\section*{Reversible surface wave with Frumkin lateral interactions}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item An adsorbed couple reacts as $\mathrm{O}+n e^-\rightleftharpoons \mathrm{R}$. Dissolved species that take part, such as protons, have constant activities.
\item The total coverage $\Gamma$ (moles of O plus R per area) is constant. Each adsorption site holds one O or one R. The fraction of sites holding O is $\theta$.
\item O and R are mixed at random over the sites (mean field). Each site has $z$ neighbours, and neighbouring species X and Y have the pair energy $\varepsilon_{XY}$. Put $u_{XY}=zN_A\varepsilon_{XY}$.
\item The standard chemical potentials $\mu_O^\circ,\mu_R^\circ$ and the energies $u_{XY}$ do not depend on the electrode potential $E$.
\item The film is at equilibrium with the electrode at every instant of the sweep (reversible wave).
\item The current $i$ is the faradaic current of the film, oxidation positive. The electrode area is $A$, and the sweep is anodic, $dE/dt=v>0$.
\end{itemize}

\subsection*{2. Isotherm}

A site has $z/2$ pairs to its account. Random mixing gives OO, mixed and RR pairs the probabilities $\theta^2$, $2\theta(1-\theta)$ and $(1-\theta)^2$. The Gibbs energy per mole of sites is therefore
\begin{equation}
\begin{aligned}
g={}&\theta\mu_O^\circ+(1-\theta)\mu_R^\circ+RT[\theta\ln\theta+(1-\theta)\ln(1-\theta)]\\
&+\tfrac12[u_{OO}\theta^2+2u_{OR}\theta(1-\theta)+u_{RR}(1-\theta)^2].
\end{aligned}
\end{equation}
At fixed $\Gamma$, raising $\theta$ replaces R by O, so $dg/d\theta=\mu_O-\mu_R$. Differentiate and collect the terms in $2\theta-1$:
\begin{equation}
\begin{aligned}
\mu_O-\mu_R={}&\mu_O^\circ-\mu_R^\circ+\tfrac12(u_{OO}-u_{RR})\\
&+RT\left[\ln\frac{\theta}{1-\theta}-G(2\theta-1)\right],
\end{aligned}
\label{eq:mu}
\end{equation}
\begin{equation}
G=\frac{2u_{OR}-u_{OO}-u_{RR}}{2RT}.
\end{equation}
Thus $G>0$ when like pairs are on average lower in energy than mixed pairs.

The electrochemical potential of the electrons is a constant minus $FE$. Equilibrium of the electrode reaction then requires $\mu_O-\mu_R=nFE+\text{const}$. Let $E^0$ be the potential at which \eqref{eq:mu} gives $\theta=\tfrac12$; it absorbs all constants. Hence
\begin{equation}
\xi\equiv\frac{nF(E-E^0)}{RT}=\ln\frac{\theta}{1-\theta}-G(2\theta-1).
\label{eq:iso}
\end{equation}

\subsection*{3. Current}

Differentiate \eqref{eq:iso}:
\begin{equation}
\frac{d\xi}{d\theta}=\frac{1}{\theta(1-\theta)}-2G.
\label{eq:slope}
\end{equation}
Since $\theta(1-\theta)\le\tfrac14$, the slope is at least $4-2G$. For $G<2$ it is positive, so $\theta$ is a single-valued, rising function of $E$. Take $G<2$ up to the end of Section 5.

Oxidation of $A\Gamma\,d\theta$ moles passes the charge $nFA\Gamma\,d\theta$. With $d\xi/dt=nFv/RT$,
\begin{equation}
i=nFA\Gamma\frac{d\theta}{d\xi}\frac{d\xi}{dt}
=\frac{n^2F^2vA\Gamma}{RT}\,\frac{y}{1-2Gy},\qquad y=\theta(1-\theta).
\label{eq:i}
\end{equation}
Integration over time, with $\theta$ running from 0 to 1, gives the charge $Q=nFA\Gamma$ for any $G<2$.

\subsection*{4. Peak}

The factor in \eqref{eq:i} rises with $y$:
\begin{equation}
\frac{d}{dy}\,\frac{y}{1-2Gy}=\frac{1}{(1-2Gy)^2}>0.
\end{equation}
The current is therefore largest where $y$ is largest, at $\theta=\tfrac12$, $y=\tfrac14$. By \eqref{eq:iso} this is $E=E^0$. Insertion gives
\begin{equation}
i_p=\frac{n^2F^2vA\Gamma}{RT(4-2G)}.
\label{eq:ip}
\end{equation}
A cathodic sweep, $dE/dt=-v$, reverses the sign of $i$ at each $E$ and leaves the peak potential at $E^0$.

\subsection*{5. Width at half height}

Half the peak current requires
\begin{equation}
\frac{y}{1-2Gy}=\frac{1}{2(4-2G)}
\quad\Rightarrow\quad
y(8-4G)=1-2Gy
\quad\Rightarrow\quad
y=\frac{1}{8-2G}.
\end{equation}
For $G<2$ this lies between 0 and $\tfrac14$, so two coverages $\theta_\pm=\tfrac12(1\pm b)$ satisfy it. They have $y=(1-b^2)/4$, whence
\begin{equation}
b^2=1-\frac{2}{4-G}=\frac{2-G}{4-G},\qquad
b=\left(\frac{2-G}{4-G}\right)^{1/2}.
\label{eq:b}
\end{equation}
At $\theta_+$, \eqref{eq:iso} gives $\xi_+=\ln[(1+b)/(1-b)]-Gb$. Replacing $\theta$ by $1-\theta$ reverses the sign of $\xi$, so $\xi_-=-\xi_+$. The full width at half maximum (FWHM) is
\begin{equation}
W=\frac{2RT}{nF}\left[\ln\frac{1+b}{1-b}-Gb\right].
\label{eq:W}
\end{equation}

\textit{Dependence on $G$.} From \eqref{eq:b}, $db/dG=-1/[b(4-G)^2]$ and $2/(1-b^2)=4-G$. Therefore
\begin{equation}
\frac{d}{dG}\left[\ln\frac{1+b}{1-b}-Gb\right]
=(4-2G)\frac{db}{dG}-b
=-b\,\frac{6-G}{4-G}<0.
\end{equation}
The wave narrows as $G$ rises, while \eqref{eq:ip} shows that it grows taller.

This narrowing and growth with $G$ appears in the anodic waves plotted from \eqref{eq:iso} and \eqref{eq:i} for $G=-2$, 0 and 1, in scaled variables that remove $n$, $T$, $v$, $A$ and $\Gamma$. The peak stays at $E^0$ and doubles in height from each curve to the next, while the area under the full wave, which represents the charge $Q$, is the same for all three.

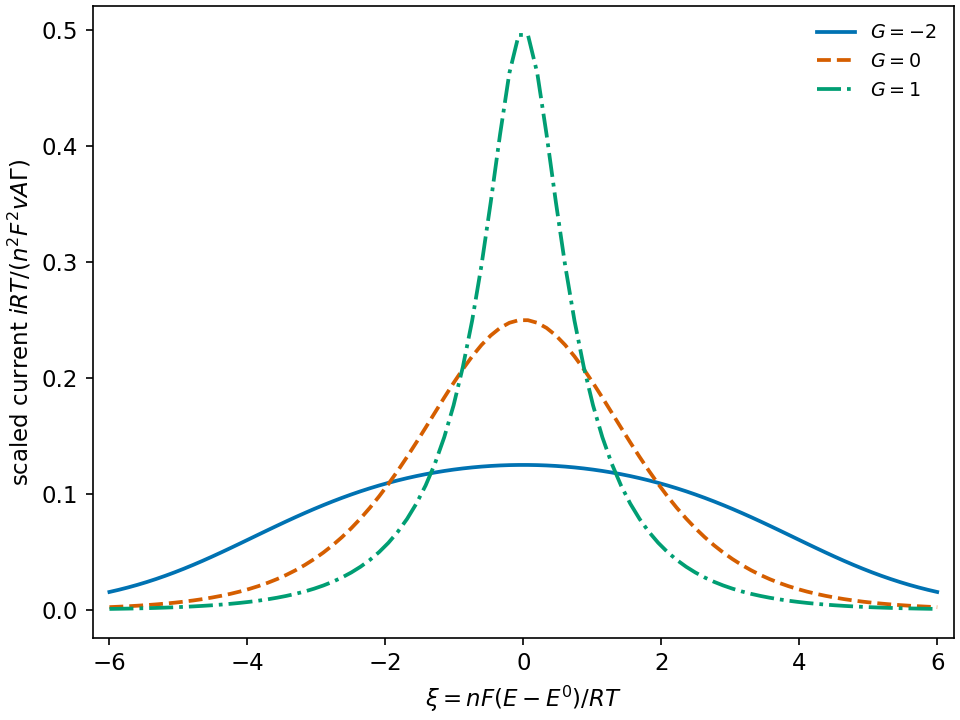

\textit{No interaction.} At $G=0$, $b=1/\sqrt2$ and $(1+b)/(1-b)=(1+\sqrt2)^2$, so
\begin{equation}
W_{G=0}=\frac{4RT}{nF}\ln(1+\sqrt2).
\end{equation}
At 298.15 K this is 90.6$/n$ mV.

\textit{Approach to $G=2$.} Solving \eqref{eq:b} for $G$ gives $G=(2-4b^2)/(1-b^2)$. As $G\to2$ from below, $b\to0$. The expansions $\ln[(1+b)/(1-b)]=2b+\tfrac23b^3+\dots$ and $Gb=2b-2b^3+\dots$ give
\begin{equation}
W\to\frac{2RT}{nF}\,\frac{8b^3}{3}\to0,
\end{equation}
while $i_p$ in \eqref{eq:ip} grows without bound.

\subsection*{6. Critical point and phase transition}

Integrating the right side of \eqref{eq:iso} over $\theta$ and subtracting $\xi\theta$ gives, up to a constant, the function that equilibrium minimises at fixed $E$:
\begin{equation}
\phi(\theta)=\theta\ln\theta+(1-\theta)\ln(1-\theta)+G\theta(1-\theta)-\xi\theta.
\end{equation}
Its second derivative is the slope \eqref{eq:slope}.

\begin{itemize}
\item $G<2$: $\phi$ is convex, with one minimum. The uniform film is stable and $\theta$ varies smoothly with $E$.
\item $G=2$: the second derivative vanishes at $\theta=\tfrac12$ and is positive elsewhere. This is the critical point. The isotherm is still continuous, with $d\theta/dE$ infinite at $E^0$.
\item $G>2$: the second derivative is negative around $\theta=\tfrac12$, where a uniform film is unstable.
\end{itemize}

For $G>2$ and $\xi=0$, put $m=2\theta-1$. The stationary points obey
\begin{equation}
m=\tanh\frac{Gm}{2}.
\label{eq:m}
\end{equation}
For $m>0$ the right side is concave, starts with slope $G/2>1$ and stays below 1, so there is one positive root $m$. By symmetry $-m$ is also a root. The point $\theta=\tfrac12$ is a local maximum, and $d\phi/d\theta\to+\infty$ as $\theta\to1$, so $\theta=\tfrac12(1\pm m)$ are two minima of equal depth. For $\xi\ne0$ the term $-\xi\theta$ favours the oxidised side if $\xi>0$ and the reduced side if $\xi<0$. The equilibrium coverage therefore jumps by $m$ at $E^0$: a first-order phase transition. Equations \eqref{eq:ip} and \eqref{eq:W} hold for $G<2$.

\subsection*{7. Illustration: anthraquinone disulfonate on graphite}

Treat the adsorbed layer as a model film with assumed $n=2$ and assumed $G=0.8$. Assume further one molecule per $p\times p$ surface cells of the graphite basal plane, with assumed $p=5$. The compiled lattice constant is $a=2.461$ \AA\ (300 K, listed by Wikipedia). A hexagonal surface cell has the area $\sqrt3a^2/2$, so the area per molecule and the coverage are
\begin{equation}
s=p^2\,\frac{\sqrt3}{2}a^2,\qquad \Gamma=\frac{1}{N_As},
\end{equation}
with $s=1.31$ nm$^2$. Let $T=300$ K, $v=0.1$ V/s and $A=0.1$ cm$^2$, where $A$ is the area of basal plane covered by the film.

Equation \eqref{eq:b} gives $b=0.612$. The results for the model film, beside those for the same film with $G=0$, are:

\begin{center}
\begin{tabular}{lcc}
 & $G=0.8$ & $G=0$\\ \hline
$i_p$ ($\mu$A) & 7.88 & 4.73\\
$W$ (mV) & 24.2 & 45.6\\
$Q$ ($\mu$C) & 2.44 & 2.44
\end{tabular}
\end{center}

Compared with $G=0$, the assumed $G=0.8$ raises the peak by the factor $2/(2-G)=1.67$ and narrows it, at unchanged charge.